\section*{Weakest-link lifetime of a capacitor array as an inverse problem}

\subsection*{1. The model and the readings}

Consider a model memory of 64 Mbit with one trench capacitor per bit, each with a Si$_3$N$_4$/SiO$_2$ dielectric. With $1\ \mathrm{Mbit}=2^{20}$ bits, the array has $M=2^{26}$ cells. We adopt four premises.

\begin{enumerate}
\item From time $t=0$, all cells are held at the same constant voltage and temperature.
\item The probability that a given cell has broken down by time $t$ is the Weibull distribution
\begin{equation}\label{eq:cell}
F_1(t)=1-\exp\left[-(t/h)^b\right],
\end{equation}
with slope $b>0$ and scale life $h>0$.
\item The breakdown times of different cells are independent, and all cells have the same $b$ and $h$.
\item A unit made of cells fails when its first cell breaks down. There are no spare cells and no error correction.
\end{enumerate}

Two lots of $n=10$ units each are stressed until every unit has failed. Lot A consists of full arrays. Lot B consists of test blocks with $m=2^{14}$ cells of the same kind. The failure times below were made up for this exercise, so whatever follows from them describes the model and is no property of a real dielectric. They are sorted within each lot and rounded to steps of $\Delta_A=0.1$ s and $\Delta_B=1$ s.

\begin{center}
\begin{tabular}{ccc}
\hline
Rank & Lot A, arrays (s) & Lot B, blocks (s) \\
\hline
1 & 4.9 & 68 \\
2 & 7.3 & 104 \\
3 & 7.9 & 139 \\
4 & 9.6 & 153 \\
5 & 10.7 & 178 \\
6 & 11.4 & 196 \\
7 & 12.5 & 214 \\
8 & 13.5 & 243 \\
9 & 15.2 & 268 \\
10 & 17.1 & 305 \\
\hline
\end{tabular}
\end{center}

The problem is to infer $b$ and $h$, the scale life of the array, and the time by which a fraction $f=0.0001$ of such arrays has failed, each with its error. At every pause, write down your prediction before reading on.

\subsection*{2. From the cell to the array}

\begin{quote}
\textbf{Predict.} When $M$ cells are joined into an array, does the slope change, or the scale life, or both?
\end{quote}

By premise 4 the array survives to time $t$ when all its cells do. By premise 3 the probability of this is the product of $M$ equal factors $1-F_1(t)$. The distribution of the array's life is therefore
\begin{equation}\label{eq:array}
F_M(t)=1-\exp\left[-M(t/h)^b\right]=1-\exp\left[-(t/h_M)^b\right],
\qquad h_M=h\,M^{-1/b}.
\end{equation}
This has the form of Eq.~\eqref{eq:cell}, with the same slope and with the scale life $h_M$. Setting $F_M(t_f)=f$ gives $M(t_f/h)^b=-\ln(1-f)$, so the life at failure fraction $f$ is
\begin{equation}\label{eq:life}
t_f=h\left[\frac{-\ln(1-f)}{M}\right]^{1/b}.
\end{equation}
Both equations hold for a block with $m$ in place of $M$.

\begin{quote}
\textbf{Predict.} Suppose that the median life of the arrays were known without error. Would it determine $h$?
\end{quote}

It would not. For any chosen $b$, Eq.~\eqref{eq:life} with $f=1/2$ can be solved for an $h$ that reproduces the median. A second piece of information is needed, and the table offers two: the scatter within a lot, and the shift between the lots.

\subsection*{3. A straight line for the logarithms}

Let $t$ now be the random life of an array, and define $U=M(t/h)^b$. By Eq.~\eqref{eq:array}, $U$ exceeds a value $u\ge0$ with probability $e^{-u}$, whatever $M$, $b$ and $h$ are. With the reference time $t_0=1$ s, put
\begin{equation}
x=\ln\frac{t}{t_0},\qquad a=\ln\frac{h}{t_0},\qquad q=\frac1b,\qquad W=\ln U .
\end{equation}
The logarithm of the definition of $U$ then reads
\begin{equation}\label{eq:linear}
x=a+q\,(W-\ln M).
\end{equation}
The unknowns $a$ and $q$ enter linearly, and the randomness sits in $W$, whose distribution contains no unknown.

\begin{quote}
\textbf{Predict.} The block lives in the table cover a much wider interval in seconds than the array lives. Should their logarithms have a larger variance too?
\end{quote}

They should not, because the cell number enters Eq.~\eqref{eq:linear} as an additive constant. To find the mean and the variance, write $\langle\,\cdot\,\rangle$ for an expectation value and compute, for $p>-1$,
\begin{equation}\label{eq:mgf}
\langle e^{pW}\rangle=\int_0^\infty U^p e^{-U}\,dU=\Gamma(1+p).
\end{equation}
The cumulants of $W$ are the derivatives of $\ln\Gamma(1+p)$ at $p=0$:
\begin{equation}\label{eq:cumulants}
\kappa_1=-\gamma,\qquad \kappa_2=\frac{\pi^2}{6},\qquad
\kappa_3=-2\zeta(3),\qquad \kappa_4=\frac{\pi^4}{15},
\end{equation}
where $\gamma$ is Euler's constant and $\zeta$ is Riemann's zeta function. It follows that
\begin{equation}\label{eq:moments}
\langle x\rangle_A=a+qz_A,\qquad \langle x\rangle_B=a+qz_B,\qquad
\operatorname{Var}x=q^2\kappa_2 ,
\end{equation}
with $z_A=-\ln M-\gamma$ and $z_B=-\ln m-\gamma$.

The two means lie on the line $x(z)=a+qz$. So do the logarithms of the three lives we want: $h$ at $z=0$, $h_M$ at $z=-\ln M$, and, by Eq.~\eqref{eq:life}, $t_f$ at $z_f=\ln[-\ln(1-f)]-\ln M$. Their distances $D=z-z_A$ from the point of lot A are, in the same order,
\begin{equation}\label{eq:distances}
D_h=\ln M+\gamma,\qquad D_M=\gamma,\qquad D_f=\ln[-\ln(1-f)]+\gamma ,
\end{equation}
or $D_h=18.6$, $D_M=0.577$ and $D_f=-8.63$. The inverse problem is now to find this line.

\subsection*{4. First attempt: the arrays alone}

For each lot form the sample mean and the sample variance of the logarithms,
\begin{equation}
\bar x=\frac1n\sum_{i=1}^n x_i,\qquad
S^2=\frac1{n-1}\sum_{i=1}^n(x_i-\bar x)^2 .
\end{equation}
Neither depends on the order of the readings, so the sorting does no harm to the treatment of the $x_i$ as independent draws. The table gives $\bar x_A=2.340$, $S_A=0.377$, $\bar x_B=5.146$ and $S_B=0.457$.

A hat marks an estimate. Equating $S_A^2$ to the variance in Eq.~\eqref{eq:moments} and drawing the line through $(z_A,\bar x_A)$ gives
\begin{equation}\label{eq:one}
\hat q_A=\frac{S_A}{\sqrt{\kappa_2}},\qquad \hat x_A(z)=\bar x_A+D\,\hat q_A .
\end{equation}
The slope is $\hat b_A=1/\hat q_A=3.4$, and $D=D_h$ yields $\hat h_A=2400$ s.

\begin{quote}
\textbf{Predict.} Which contributes more to the error of $\ln\hat h_A$: the error of the mean $\bar x_A$ or the error of the scatter $S_A$?
\end{quote}

We use the sampling formulas for $n$ independent, identically distributed values with a finite fourth moment. By Eq.~\eqref{eq:linear}, the cumulant of $x$ of order $j\ge2$ is $q^j\kappa_j$, so these formulas become
\begin{equation}\label{eq:sampling}
\begin{aligned}
\operatorname{Var}\bar x&=\frac{q^2\kappa_2}{n}\equiv\sigma^2,\qquad
\operatorname{Cov}(\bar x,S^2)=\frac{q^3\kappa_3}{n},\\
\operatorname{Var}S^2&=q^4\left(\frac{\kappa_4}{n}+\frac{2\kappa_2^2}{n-1}\right).
\end{aligned}
\end{equation}
Errors of nonlinear functions will be propagated to first order in the deviations. In numerical errors the estimate under discussion replaces the unknown $q$.

A deviation $\delta(S_A^2)$ changes $\hat q_A$ by $\delta(S_A^2)/(2q\kappa_2)$. Since $\kappa_4/\kappa_2^2=12/5$, the relative standard deviation $r$ of $\hat q_A$ obeys
\begin{equation}\label{eq:r}
r^2=\frac{\operatorname{Var}S^2}{4q^4\kappa_2^2}
=\frac14\left(\frac{12}{5n}+\frac{2}{n-1}\right).
\end{equation}
Because $\delta b/b=-\delta q/q$, the slope has the same relative error, $r=34\,\%$. For a point of the line, Eqs.~\eqref{eq:one} and \eqref{eq:sampling} give
\begin{equation}\label{eq:varone}
\operatorname{Var}\hat x_A(z)=q^2\left[\frac{\kappa_2}{n}+\frac{D\kappa_3}{n\kappa_2}+D^2r^2\right].
\end{equation}
At $D=D_h$ the three terms in the bracket are $0.164$, $-2.72$ and $40.0$. The last, which comes from the scatter, dominates, because the error of the slope is multiplied by the long distance $D_h$. The standard deviation of $\ln\hat h_A$ is $1.8$.

We call the exponential of such a standard deviation the \emph{error factor}: dividing and multiplying the estimate by it spans one standard deviation of the logarithm on either side. From the arrays alone, $h$ has an error factor of $6.0$.

\subsection*{5. Second attempt: two sizes}

\begin{quote}
\textbf{Predict.} Find an estimate of $b$ that uses neither $S_A$ nor $S_B$. Will its relative error depend on $b$?
\end{quote}

Subtracting the two means in Eq.~\eqref{eq:moments} removes $a$. With $L=z_B-z_A=\ln(M/m)=8.32$,
\begin{equation}\label{eq:two}
\hat q=\frac{\bar x_B-\bar x_A}{L},\qquad \hat b=\frac{L}{\bar x_B-\bar x_A}.
\end{equation}
The estimate $\hat q$ is linear in the sample means, and its expectation value is $q$. The lots are independent and each mean has the variance $\sigma^2$, so the standard deviation of $\hat q$ is
\begin{equation}\label{eq:sigq}
\sigma_q=\frac{\sqrt2\,\sigma}{L},\qquad
\frac{\sigma_q}{q}=\frac{\pi}{L\sqrt{3n}} .
\end{equation}
The relative error does not depend on $b$: the shift between the lots and the noise of the means are both proportional to $q$. Here it is $6.9\,\%$, and the readings give
\begin{equation}
\hat q=0.337\pm0.023,\qquad \hat b=2.96\pm0.20,
\end{equation}
where $\pm$ denotes one standard deviation.

\begin{quote}
\textbf{Predict.} Rank $h$, $h_M$ and $t_f$ by their error factors. Use their positions on the line relative to the two lots.
\end{quote}

The line through the two sample means is
\begin{equation}\label{eq:line}
\hat x(z)=\bar x_A+D\hat q=(1-\lambda)\,\bar x_A+\lambda\,\bar x_B,
\qquad \lambda=\frac{D}{L}.
\end{equation}
Lot A sits at $\lambda=0$ and lot B at $\lambda=1$. Adding the variances of the two independent terms gives
\begin{equation}\label{eq:varline}
\operatorname{Var}\hat x(z)=\sigma^2\left[(1-\lambda)^2+\lambda^2\right]
=\sigma^2\left[\frac12+2\left(\lambda-\frac12\right)^2\right].
\end{equation}
The error grows with the distance from the midpoint between the lots. With $\sigma=0.137$, the lives $t_0e^{\hat x}$ and their errors are as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
Life & $\lambda$ & Estimate (s) & Std.\ dev.\ of logarithm & Error factor \\
\hline
Cell, $h$ & $2.24$ & $5500$ & $0.35$ & $1.42$ \\
Array, $h_M$ & $0.07$ & $12.6$ & $0.13$ & $1.14$ \\
Array, $t_f$ & $-1.04$ & $0.56$ & $0.31$ & $1.37$ \\
\hline
\end{tabular}
\end{center}

The array's scale life lies between the lots and is the best determined. The early-failure life $t_f$ is an extrapolation beyond lot A, and the cell's scale life is a longer one beyond lot B. Both rest on premise 2 holding at times outside the span of the readings.

The second lot cuts the error of both extrapolations, as the plot of the standard deviation of the logarithm against $\lambda$ shows for $n=10$ units per lot. For the arrays alone, Eq.~\eqref{eq:varone} with $q=\hat q_A$, the error is small only near lot A and climbs to $1.8$ at the position of $h$. For two sizes, Eq.~\eqref{eq:varline} with $q=\hat q$, it is lowest midway between the lots and reaches only $0.35$ at $h$, the rightmost of the three points that mark the lives in the table.

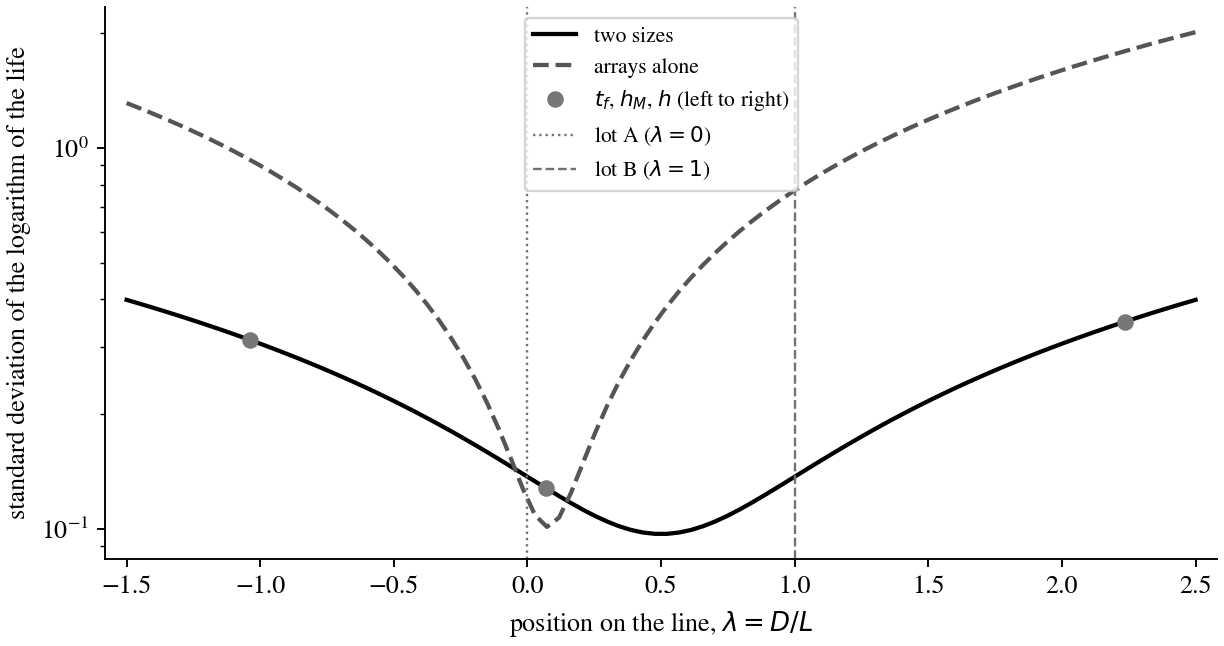

\subsection*{6. The errors are correlated}

\begin{quote}
\textbf{Predict.} Equation~\eqref{eq:life} says $\ln(t_f/t_0)=a+qz_f$. May the errors of $\hat a$ and of $\hat qz_f$ be added in quadrature?
\end{quote}

They may not, since $\hat a=\hat x(0)$ and $\hat q$ are built from the same two means. With $\lambda_h=D_h/L$, Eqs.~\eqref{eq:two} and \eqref{eq:line} give
\begin{equation}\label{eq:cov}
\operatorname{Cov}(\hat a,\hat q)=\frac{\sigma^2}{L}\left[\lambda_h-(1-\lambda_h)\right]
=\frac{\sigma^2(2\lambda_h-1)}{L},
\end{equation}
which corresponds to a correlation coefficient of $0.96$. The variance of the early-failure life is
\begin{equation}\label{eq:full}
\operatorname{Var}\hat x(z_f)=\operatorname{Var}\hat a
+2z_f\operatorname{Cov}(\hat a,\hat q)+z_f^2\sigma_q^2 .
\end{equation}
Here $z_f=-27.2$, so the middle term is negative. An overestimate of $h$ tends to come with an overestimate of $q$, and the two act on $t_f$ in opposite directions. Equation~\eqref{eq:full} returns the standard deviation $0.31$ of the table. Without the middle term it would return $0.72$, more than twice as much. The covariance must therefore accompany $\hat b$ and $\hat h$ if errors of other lives are to be computed from them.

\subsection*{7. A test of the premises}

\begin{quote}
\textbf{Predict.} Suppose that the cells of a unit were not independent but all broke down at the same instant. What would happen to the shift between the lots, and what to the scatter?
\end{quote}

A unit of any size would then have the life distribution of one cell. The shift would have zero expectation, while the variance of $x$ would still be $q^2\kappa_2$. Comparing the two routes to $q$ thus tests the premises. Pool the scatter of both lots into
\begin{equation}
\hat q_S=\sqrt{\frac{S_A^2+S_B^2}{2\kappa_2}}=0.327,
\end{equation}
which corresponds to a slope of $3.06$. Averaging two independent sample variances halves their variance, so $\hat q_S$ has the relative error $r/\sqrt2=24\,\%$. From the same readings, the shift gives an error less than a third of this.

By Eq.~\eqref{eq:sampling}, $\operatorname{Cov}(\bar x,S^2)$ is the same in both lots. It therefore cancels in the covariance of $\bar x_B-\bar x_A$ with $S_A^2+S_B^2$, and to first order
\begin{equation}
\operatorname{Var}(\hat q-\hat q_S)=\sigma_q^2+\frac{q^2r^2}{2}.
\end{equation}
With $q=\hat q$, the standard deviation of the difference is $0.084$. The difference found is $0.011$, well inside it, so the readings pass this test.

\subsection*{8. Errors in the readings themselves}

So far the errors came from the randomness of breakdown. Now let faults in the readings shift the two means by $\epsilon_A$ and $\epsilon_B$. Equations~\eqref{eq:two} and \eqref{eq:line} are linear, so
\begin{equation}\label{eq:shift}
\delta\hat q=\frac{\epsilon_B-\epsilon_A}{L},\qquad
\delta\hat x(z)=(1-\lambda)\,\epsilon_A+\lambda\,\epsilon_B .
\end{equation}

\begin{quote}
\textbf{Predict.} Which of these can change the inferred slope: a clock that runs fast for both lots, the rounding, or a voltage that differs between the lots?
\end{quote}

\paragraph{Clock.} A common factor in all times makes $\epsilon_A=\epsilon_B$. The slope is unchanged, and each inferred life is multiplied by that factor.

\paragraph{Rounding.} Rounding to a step $\Delta$ moves a reading $t_i$ by at most $\Delta/2$. To first order, the shift of a lot's mean is bounded by
\begin{equation}
|\epsilon|\le\bar\epsilon=\frac{\Delta}{2n}\sum_{i=1}^n\frac1{t_i},
\end{equation}
which gives $\bar\epsilon_A=0.0052$ and $\bar\epsilon_B=0.0032$. With the least favourable signs in Eq.~\eqref{eq:shift}, the relative change of the slope is at most $(\bar\epsilon_A+\bar\epsilon_B)/(\hat qL)=0.30\,\%$. The change of $\ln\hat h$ is at most $|1-\lambda_h|\,\bar\epsilon_A+\lambda_h\bar\epsilon_B=0.014$. Each bound is less than a tenth of the corresponding sampling error.

\paragraph{Voltage.} Relax premise 1 by letting the blocks sit at a voltage higher than that of the arrays by an assumed $\Delta V=20$ mV. Assume also that the cell's scale life varies with voltage as $e^{-gV}$ at fixed $b$, with an assumed $g=4\ \mathrm{V}^{-1}$. Then $\epsilon_A=0$ and $\epsilon_B=-g\,\Delta V=-0.080$. The blocks fail too early, the shift between the lots is too small, and $\hat b$ comes out too large.

Correcting for this means adding $g\,\Delta V$ to $\bar x_B$. The slope would become $2.88$, and each life at the arrays' voltage would be multiplied by $e^{\lambda g\Delta V}$: by $1.20$ for $h$ and by $0.92$ for $t_f$. This error does not fall with $n$, whereas $\sigma_q$ falls as $n^{-1/2}$. Equating $g\,\Delta V/L$ to $\sigma_q$ from Eq.~\eqref{eq:sigq} shows that the two are equal at
\begin{equation}
n^*=\frac{\pi^2q^2}{3(g\,\Delta V)^2}\approx59.
\end{equation}
For larger lots, an uncorrected mismatch of this size would exceed the sampling error of $\hat q$.

\subsection*{9. Choosing the block size}

Return to equal voltages. Equation~\eqref{eq:sigq} favours small blocks, which make $L$ large, but by Eq.~\eqref{eq:array} small blocks live longer.

\begin{quote}
\textbf{Predict.} If the units are stressed one after another and the expected total time is fixed, is a single cell the best test block?
\end{quote}

Equation~\eqref{eq:mgf} with $p=q$ gives the mean array life $h_M\Gamma(1+q)$. The mean block life is $e^y$ times as long, where $y=qL$. Two lots of equal size therefore take the expected time $T=nh_M\Gamma(1+q)(1+e^y)$. Treating $n$ and $y$ as continuous and eliminating $n$ from Eq.~\eqref{eq:sigq}, we find
\begin{equation}
\left(\frac{\sigma_q}{q}\right)^2=\frac{\pi^2q^2h_M\Gamma(1+q)}{3T}\,\frac{1+e^y}{y^2}.
\end{equation}
The last factor diverges as $y\to0$ and as $y\to\infty$. Its derivative vanishes where $y=2(1+e^{-y})$. The left side of this condition rises with $y$ and the right side falls, so there is one root, $y^*=2.22$, and it is the minimum. With $q=\hat q$, the best size ratio is $M/m=e^{y^*/q}\approx720$, far below the ratio $M$ of a single-cell block. Our lots have $y=2.81$, for which $\sigma_q$ lies $3.7\,\%$ above the minimum at equal $T$.

\subsection*{10. The parameters behind the readings}

The readings were made up to resemble draws from the model with the assumed values $b=3$ and $h=5000$ s.

\begin{quote}
\textbf{Predict.} With these values, by what factor is the array's scale life shorter than the cell's, and what is $t_f$?
\end{quote}

By Eq.~\eqref{eq:array} the factor is $M^{1/b}=406$, so that $h_M=12.3$ s, and Eq.~\eqref{eq:life} gives $t_f=0.57$ s. Under the four premises, the two lots yielded $\hat b=2.96\pm0.20$, a cell scale life of $5500$ s, an array scale life of $12.6$ s and an early-failure life of $0.56$ s. The slope lies within one standard deviation of the value behind the readings, and each of the three lives lies within its error factor.